Student: Suppose the exchange stiffness of a Co monolayer on Pt(111) is raised by a few percent. Shouldn't a skyrmion in it become harder to collapse?

Lecturer: In the continuum model, with everything else fixed, it becomes easier. We will find the barrier first and then change one thing at a time. Take an infinite film of thickness t whose unit magnetization m points along +z far away. At distance r from the centre of the skyrmion, m makes an angle θ with z and its in-plane part points radially outward, with θ = π at the centre and θ → 0 at large r. At zero field the energy relative to the uniform film is

E = 2πt ∫ [A(θ′² + sin²θ/r²) + D(θ′ + sinθ cosθ/r) + K sin²θ] r dr.   (1)

The prime means d/dr, A is the exchange stiffness, and D > 0 is the interfacial Dzyaloshinskii–Moriya (DM) constant. The effective perpendicular anisotropy K > 0 includes the magnetostatic energy in a local approximation.

Student: What do you take for θ(r)?

Lecturer: A circular wall of radius R and width w, so that m makes one full turn along a diameter. With x = (r − R)/w, put sinθ = sech x and cosθ = tanh x, which gives θ′ = −(sech x)/w. For a thin wall, ρ = R/w ≫ 1, we let x run over the whole real line and replace 1/r by 1/R in the second exchange term. The integral of sech²x is 2, that of sech x is π, and odd integrands drop out, leaving

E = 4πAt [ρ(1 + g) + 1/ρ],   g = (Kw² − πDw/2)/A.   (2)

At fixed w the best ρ is 1/√(1 + g), and then E = E₀√(1 + g) with E₀ = 8πAt. The lowest g occurs at w = (π/4)D/K and equals −δ², where δ = D/Dc and Dc = 4√(AK)/π. For δ < 1, writing s = √(1 − δ²), the skyrmion has

w = (π/4)D/K,   R = w/s,   E = E₀s.   (3)

Now let w shrink to zero. Then g rises steadily to zero and the energy rises steadily to E₀. We take the skyrmion to vanish when it reaches zero size, so the collapse barrier is

ΔE = E₀(1 − s) = 8πAt [1 − √(1 − (D/Dc)²)].   (4)

Student: But your path ends at ρ = 1, and you assumed a thin wall. Why should I believe the end point?

Lecturer: It follows from (1) independently. Shrinking a profile leaves its exchange energy unchanged, while the DM energy scales as the size and the anisotropy energy as its square, so exchange is what remains at zero size. Since θ′² + sin²θ/r² ≥ −2θ′ sinθ/r, integration from θ = π to θ = 0 shows that the exchange energy is at least 8πAt. Equality holds for the Belavin–Polyakov profile tan(θ/2) = λ/r, whatever its radius λ. Profiles that approach this shape as they shrink, with the tail cut off far outside the core, therefore end at E₀.

Student: And is the wall thin at the starting point?

Lecturer: That needs numbers. For a model of the monolayer, assume t = 0.2 nm, A = 20 pJ/m, K = 1.2 MJ/m³ and D = 6 mJ/m². Every number that follows belongs to this model and is no measured property of Co on Pt. We get Dc = 6.24 mJ/m², δ = 0.962, s = 0.273, w = 3.93 nm and R = 14.4 nm, so ρ = 3.66. The top of the barrier is at E₀ = 627 meV, the skyrmion at 172 meV, and ΔE = 456 meV.

To check the thin-wall step, integrate (1) numerically at the same R and w with tan(θ/2) = sinh(R/w)/sinh(r/w), a profile that reaches π at the centre and becomes our wall for large ρ. The barrier comes out as 448 meV, which differs from (4) by 1.7 %.

Student: Then raise D. The skyrmion changes both its radius and its width, so how can you predict even the sign without minimizing again?

Lecturer: The energy is stationary in R and w, so their readjustment drops out at first order. A small fractional change of one coefficient changes the skyrmion energy by that fraction of the corresponding term. From (2) and (3) the three terms are

exchange: E₀(1 + s²)/(2s) = 1.233 eV,
DM: −E₀δ²/s = -2.124 eV,
anisotropy: E₀δ²/(2s) = 1.062 eV.

The zero-size state has no DM energy. Raising D therefore deepens the well under a fixed top, and the barrier grows. Define the response to a parameter p as S(p) = ∂ln ΔE/∂ln p, the percent change of the barrier per percent change of p. Dividing the magnitude of the DM term by ΔE and using δ² = (1 − s)(1 + s) gives

S(D) = (1 + s)/s = 4.66.

The response is this large because the DM term is several times the barrier itself.

Student: Anisotropy holds the core along the easy axis. Shouldn't a larger K protect it?

Lecturer: The core and the background both lie along the easy axis and pay no anisotropy energy. The wall pays it, and the zero-size state has no wall area. Raising K lifts the well under a fixed top, so the barrier falls. The anisotropy term is half the DM term in magnitude, hence

S(K) = −(1 + s)/(2s) = −2.33.

Student: For A, though, the top does move. It is 8πAt, and that factor stands in front of (4).

Lecturer: The well moves too, and it moves farther. The top has the least exchange energy that the bound allows, while the skyrmion has more, since its shape is not the Belavin–Polyakov one. Raising A multiplies both exchange energies by the same factor, so the gap closes. Their difference is E₀ − E₀(1 + s²)/(2s) = −E₀(1 − s)²/(2s), and division by ΔE gives

S(A) = −(1 − s)/(2s) = −1.33.

This is negative for every δ between 0 and 1.

Student: Then in what sense does exchange set the scale of the barrier?

Lecturer: In the sense that ΔE is proportional to A at fixed δ. If A, D and K are all multiplied by one factor, δ stays the same and the barrier is multiplied by that factor. This requires S(A) + S(D) + S(K) = 1, which the three expressions satisfy. Raising A alone also raises Dc and so lowers δ, and that effect outweighs the prefactor.

Student: Thickness appears in the prefactor and nowhere in δ. Surely a thicker film wins?

Lecturer: At fixed A, D and K it does, in proportion to t. Now treat t as a continuous parameter and let the DM energy come from the interface, so that the product Dt is fixed, with A and K unchanged. The added material raises the exchange and anisotropy costs and brings no further DM gain. Both of those increases lower the barrier, so the responses add:

S(t) = S(A) + S(K) = −1/s = −3.66.

Student: Those are derivatives. Do they survive a finite change?

Lecturer: Raise each parameter in turn by 2 % and evaluate (3) and (4) afresh. For the lifetime against collapse, take the Arrhenius law τ = τ₀ exp(ΔE/kT), with k Boltzmann's constant, T = 300 K and the prefactor τ₀ held fixed. The unchanged film has ΔE/kT = 17.6.

Parameter raised | change of ΔE from S | change of ΔE from (4) | new R | factor on τ
D | +9.3 % | +11.0 % | 20.7 nm | 7.0
K | -4.7 % | -4.3 % | 12.6 nm | 0.47
A | -2.7 % | -2.4 % | 12.9 nm | 0.65
t, at fixed Dt | -7.3 % | -6.3 % | 11.6 nm | 0.33

All four signs are as predicted. The gain from D exceeds the linear prediction and the three losses fall short of it. Each response grows in magnitude as s decreases, and raising D lowers s while the other three changes raise it.

Compare the four barriers that (4) gives when D, K, A or t alone is varied about the model film, with Dt held fixed in the case of t. The curves cross at the unchanged barrier of 456 meV, and only the one for D rises, while the one for A falls most gently and the one for t most steeply. All four bend upward, so the gain outruns its tangent and the losses lag behind theirs.

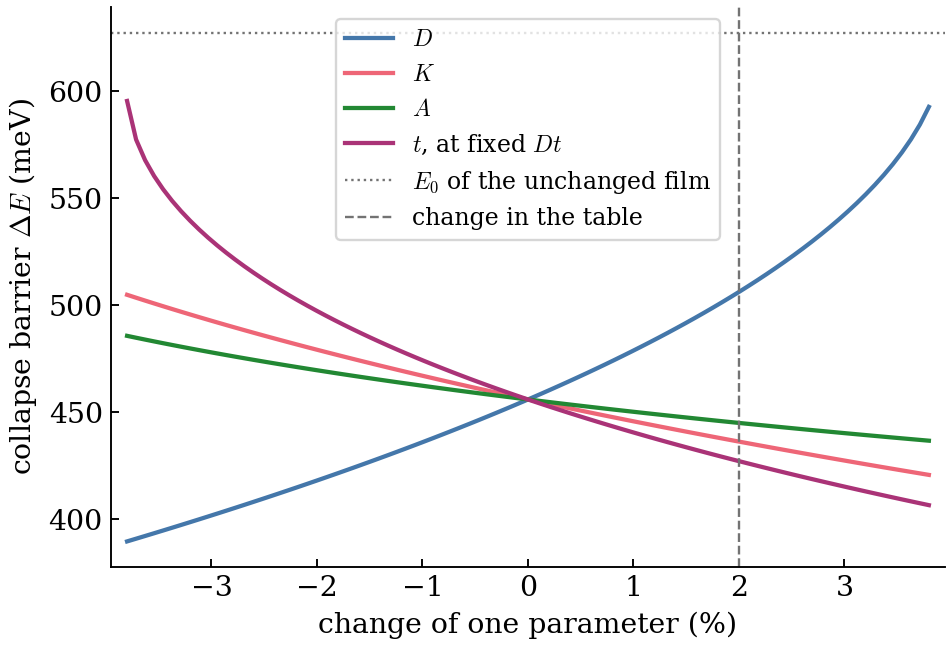

Student: Then why not keep raising D?

Lecturer: Because D reaches Dc after an increase of 4.0 %. As it approaches that value the radius diverges and the barrier tends to E₀, a gain of 38 %. Beyond Dc the factor 1 + g can be negative, and (2) then decreases without limit as ρ grows, so it describes no skyrmion of finite size.

Student: Equation (4) holds at zero field. Can it say anything about a field?

Lecturer: To first order it can, by the same stationarity argument. A field B along +z adds the energy density MB(1 − cosθ), where M is the saturation magnetization. The reversed core pays this energy and the zero-size state does not, so the barrier falls. Integrate by parts and use the value π²/6 for the integral of x² sech²x over the real line. The added energy is μB, with

μ = 2πtM (R² + π²w²/12).

With an assumed M = 1.4 MA/m, the slope is dΔE/dB = −μ = −2.41 meV per mT. For B = 2 mT this predicts a change of −4.81 meV. Minimizing the sum of (2) and μB numerically over R and w gives −4.57 meV. The loss is smaller than predicted because the skyrmion relaxes, contracting to R = 13.6 nm.

Student: My last objection is to zero size itself. A monolayer consists of atoms. What happens to the barrier on a lattice?

Lecturer: Put unit spins on a triangular lattice of spacing a, with energy J(1 − cosγ) for each nearest-neighbour pair at relative angle γ. This is less than the quadratic form Jγ²/2 on which the continuum exchange energy rests, and the shortfall grows with the angle. Small textures have large angles, so we expect the top to drop. We keep the continuum energy for the skyrmion itself, on the premise w ≫ a, and the barrier should then fall.

For the size of the effect, place the Belavin–Polyakov profile on the lattice. A bond between sites i and j then costs 2Jλ²a² fᵢfⱼ, with f = 1/(λ² + r²), and there are three bonds per cell of area √3a²/2. For λ ≫ a, replace the sum by an integral over the plane and expand to second order in the bond length. The integral of fᵢfⱼ becomes

∫f² d²r − (a²/4) ∫(∇f)² d²r = π/λ² − πa²/(6λ⁴).

The exchange energy is therefore 4√3πJ [1 − a²/(6λ²)]. Matching its large-λ limit to E₀ fixes J = 2At/√3 = 28.8 meV.

Student: That energy falls as the profile shrinks. What is left to form a barrier?

Lecturer: The DM gain, which is lost on shrinking. With the tail cut off far outside the core, integration by parts turns the DM integral in (1) into 2∫rθ′ sin²θ dr = −4λ, so the DM energy is −8πDtλ. We take a ≪ λ ≪ √(A/K) and keep the terms in a²/λ² and in λ, dropping the anisotropy and cutoff energies, which carry a factor λ². Then

E(λ) = E₀ [1 − a²/(6λ²) − Dλ/A].

The maximum lies at λ³ = Aa²/(3D), below E₀ by the fraction η = a²/(2λ²). Within this family of profiles and to this order, the atomistic barrier is

ΔE(lattice) = E₀(1 − s − η),   η = ½ (3Da/A)^(2/3).   (5)

It returns to (4) as a → 0 at fixed A, D, K and t. With an assumed a = 0.28 nm, the maximum lies at λ = 0.443 nm, to be compared with √(A/K) = 4.08 nm. Equation (5) gives η = 0.199 and a barrier of 331 meV, which is 27 % below the continuum value of 456 meV.

Student: With a shift that large, do your predictions of sign still stand?

Lecturer: Differentiate (5), noting that E₀η is proportional to A^(1/3) D^(2/3) and independent of K. The lattice responses are

S(D) = [δ²/s − 2η/3]/(1 − s − η) = 6.17,
S(K) = −[δ²/(2s)]/(1 − s − η) = −3.21,
S(A) = −[(1 − s)²/(2s) + η/3]/(1 − s − η) = −1.96.

They again sum to 1. For this model film each keeps its continuum sign and is larger in magnitude, so on the lattice too a stiffer exchange at fixed D and K lowers the collapse barrier.